\section{Descendant weighting and the density profile of a quantum dot}

\subsection{From progeny to the pure distribution}

Let $H$ have a discrete spectrum with real, normalised eigenfunctions $\Phi_n$, energies $E_n$ and a nondegenerate, positive ground state $\Phi_0$. Let the trial function $\Psi_T$ be positive and square-integrable. Imaginary time $t$ carries units of time, so energies enter as $E/\hbar$. The premises for diffusion Monte Carlo (DMC) are an exact short-time propagator, a stationary mixed distribution proportional to $\Psi_T\Phi_0$, and a reference energy $E_T$ held fixed during $t$.

With importance sampling, a walker at $R$ produces the mean density of descendants $\Psi_T(R')\,\langle R'|e^{-t(H-E_T)/\hbar}|R\rangle/\Psi_T(R)$ at $R'$. Integration over $R'$ and insertion of the eigenfunctions give its mean progeny,
\begin{equation}
W(R,t)=\sum_n e^{-(E_n-E_T)t/\hbar}\,c_n\,\frac{\Phi_n(R)}{\Psi_T(R)},
\qquad c_n=\langle\Phi_n|\Psi_T\rangle .
\label{eq:progeny}
\end{equation}
At long times the term $n=0$ dominates, and
\begin{equation}
W(R,t)\;\to\; e^{-(E_0-E_T)t/\hbar}\,\langle\Phi_0|\Psi_T\rangle\,\frac{\Phi_0(R)}{\Psi_T(R)} .
\label{eq:limit}
\end{equation}
Multiplying the mixed distribution by this weight cancels $\Psi_T$ and leaves $\Phi_0^2$, the pure distribution.

For a local observable $A(R)$ with $A\Phi_0$ square-integrable, the weighted average at finite $t$ is
\begin{equation}
\langle A\rangle_t=\langle\Phi_0|A|\Phi_0\rangle+\sum_{n\ge1}\frac{c_n}{c_0}\,\langle\Phi_0|A|\Phi_n\rangle\,e^{-(E_n-E_0)t/\hbar}.
\label{eq:bias}
\end{equation}
The sum is the bias. Its slowest term belongs to the lowest excited level whose summed coefficient $c_n\langle\Phi_0|A|\Phi_n\rangle$ is nonzero. This is the first excited level $E_1$ if that level contributes, and a higher one if symmetry removes it.

\subsection{The question}

One electron moves in two dimensions in a model semiconductor dot with potential $m\omega^2r^2/2$. The effective mass is an assumed 0.2 free-electron masses, and the level spacing $\hbar\omega$ is an assumed 2 meV. Define $a=m\omega/\hbar$. Then $\Phi_0\propto e^{-ar^2/2}$, and the pure mean square radius is $1/a=190$ nm$^2$. The trial function is $\Psi_T=e^{-br^2/2}$ with $\lambda=b/a=0.7$, and descendants are counted after $t=0.2$ ps.

How do the weighted density profile and its mean square radius respond to each of the following changes, made one at a time from this starting point?
\begin{enumerate}
\item The time $t$ is doubled.
\item The trial exponent $b$ is replaced by $a^2/b$.
\item The frequency $\omega$ is halved, with $m$, $b$ and $t$ fixed.
\item The centre of the trial function is moved by $d=5$ nm along $x$.
\item The reference energy $E_T$ is raised by 1 meV.
\end{enumerate}

\subsection{Prediction by reasoning}

At $t=0$ the weighted distribution is the mixed one, proportional to $e^{-(a+b)r^2/2}$. Its mean square radius is $2/(a+b)$, so its relative bias is
\begin{equation}
\mu=\frac{2a}{a+b}-1=\frac{1-\lambda}{1+\lambda}.
\end{equation}
The function $r^2\Phi_0$ is a combination of the ground state and states at excitation energy $2\hbar\omega$. By Eq.~\eqref{eq:bias}, the whole bias therefore decays with one exponential:
\begin{equation}
\langle r^2\rangle_t=\frac1a\left(1+\mu\,e^{-2\omega t}\right).
\label{eq:r2}
\end{equation}
At the starting point $\lambda<1$: the trial function is too wide, $\mu$ is positive, and the weighted profile is too wide, with a mean square radius 5.23 percent too large.

\textbf{Change 1.} The amplitude $\mu$ stays the same. The bias keeps its sign and is multiplied once more by $e^{-2\omega t}=0.297$, with $t$ the original time.

\textbf{Change 2.} Now $\lambda$ becomes $1/\lambda$, and $\mu$ becomes $-\mu$. The profile is too narrow instead of too wide, with a relative bias in $\langle r^2\rangle$ of the same magnitude.

\textbf{Change 3.} The frequency acts twice. The true ground state widens while the trial function does not, so $\lambda$ doubles to 1.40. The trial function is now too narrow, and the bias turns negative. The decay factor also weakens, from $e^{-2\omega t}$ to $e^{-\omega t}=0.545$, with $\omega$ the original frequency. The magnitude of the relative bias grows by a factor of 1.73.

\textbf{Change 4.} The displaced trial function breaks the reflection symmetry, so the first excited level enters. The mixed distribution has mean position $bd/(a+b)$ along $x$. Since $x\Phi_0$ is proportional to a first excited state, this mean decays with the gap $\hbar\omega$:
\begin{equation}
\langle x\rangle_t=\frac{\lambda d}{1+\lambda}\,e^{-\omega t}.
\label{eq:x}
\end{equation}
The profile is shifted towards the trial centre by 1.12 nm. The exponent in Eq.~\eqref{eq:x} is half that in Eq.~\eqref{eq:r2}.

\textbf{Change 5.} Every weight is multiplied by the same factor, $e^{\Delta E_T t/\hbar}=1.36$. There are more descendants, but the factor cancels in the normalised average. The profile does not respond.

\subsection{Calculation with the propagator}

The predictions can be checked without the eigenfunction expansion. Put $s=\omega t$, $u=\sqrt a\,x$ and $\delta=\sqrt a\,d$. Along one axis, the harmonic propagator is the Mehler kernel
\begin{equation}
K(u,v;s)=\frac{1}{\sqrt{2\pi\sinh s}}
\exp\left[-\frac{(u^2+v^2)\cosh s-2uv}{2\sinh s}\right].
\end{equation}
Apply it to $e^{-\lambda(v-\delta)^2/2}$. Completing the square in $v$ gives, up to a constant factor,
\begin{equation}
\exp\left[-\frac{\lambda_s u^2}{2}+\frac{\lambda\delta\,u}{\cosh s+\lambda\sinh s}\right],
\qquad
\lambda_s=\frac{\lambda\cosh s+\sinh s}{\cosh s+\lambda\sinh s}.
\end{equation}
Multiplication by $e^{-u^2/2}$ yields the weighted distribution, a Gaussian with variance $1/(1+\lambda_s)$. Because
\begin{equation}
1+\lambda_s=\frac{(1+\lambda)\,e^{s}}{\cosh s+\lambda\sinh s},
\end{equation}
its variance and mean are
\begin{equation}
\sigma_u^2=\frac12\left(1+\mu e^{-2s}\right),\qquad
\bar u=\frac{\lambda\delta}{1+\lambda}\,e^{-s}.
\end{equation}
The $y$ direction has the same variance and zero mean. With $\bar x=\bar u/\sqrt a$ and $w^2=(1+\mu e^{-2s})/a$, the normalised density profile is
\begin{equation}
n_t(x,y)=\frac{1}{\pi w^2}\exp\left[-\frac{(x-\bar x)^2+y^2}{w^2}\right],
\qquad \langle r^2\rangle_t=w^2+\bar x^2 .
\label{eq:profile}
\end{equation}
For $d=0$ this reproduces Eq.~\eqref{eq:r2}, and its mean reproduces Eq.~\eqref{eq:x}. The displacement leaves the width $w$ unchanged and adds $\bar x^2$ to the mean square radius about the origin.

The values below follow from Eq.~\eqref{eq:profile}. The deviation refers to $\langle r^2\rangle_t$ relative to the pure value of the same dot, and the last column compares the density at the origin with its pure value.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & Pure $\langle r^2\rangle$ (nm$^2$) & $\langle r^2\rangle_t$ (nm$^2$) & Deviation (\%) & $n_t(0)/\Phi_0^2(0)$\\
\hline
Start & 190 & 200 & 5.23 above & 0.950\\
1: $t$ doubled & 190 & 193 & 1.55 above & 0.985\\
2: $b\to a^2/b$ & 190 & 181 & 5.23 below & 1.06\\
3: $\omega$ halved & 381 & 346 & 9.08 below & 1.10\\
4: centre moved & 190 & 202 & 5.89 above & 0.944\\
5: $E_T$ raised & 190 & 200 & 5.23 above & 0.950\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in all five cases. A profile that is too wide has too low a density at the origin, and one that is too narrow has too high a density there. In case 4 the shift lowers the density at the origin further. Doubling $t$ brings the profile closer to $\Phi_0^2$, whereas halving $\omega$ at fixed $t$ leaves a larger relative bias because the excitation gap has shrunk.

The deviation of $\langle r^2\rangle_t$ shrinks towards zero with increasing $t$ in all the cases drawn, from above for the starting point and the moved centre and from below for the other two, and it fades most slowly when $\omega$ is halved. Each curve gives the deviation relative to the pure value of the same dot, with the effective mass held at 0.2 free-electron masses and, apart from the change named, $\hbar\omega=2$ meV, $\lambda=0.7$ and a centred trial function; the moved centre has $d=5$ nm. The vertical lines mark $t=0.2$ ps and its double, so change 1 is the step from one line to the other along the starting curve.

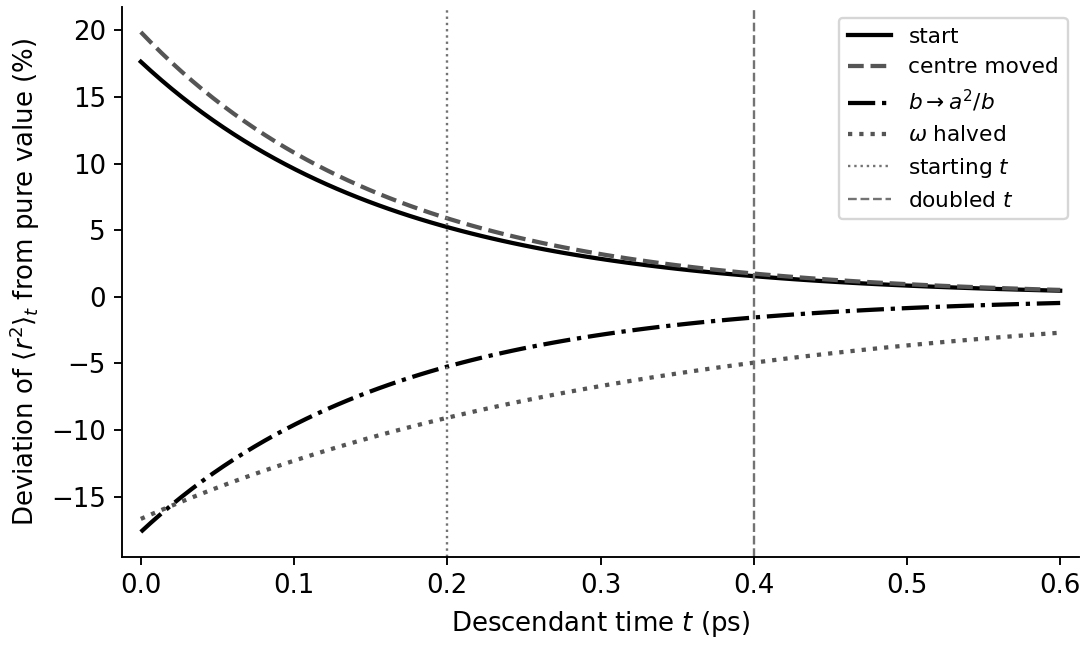

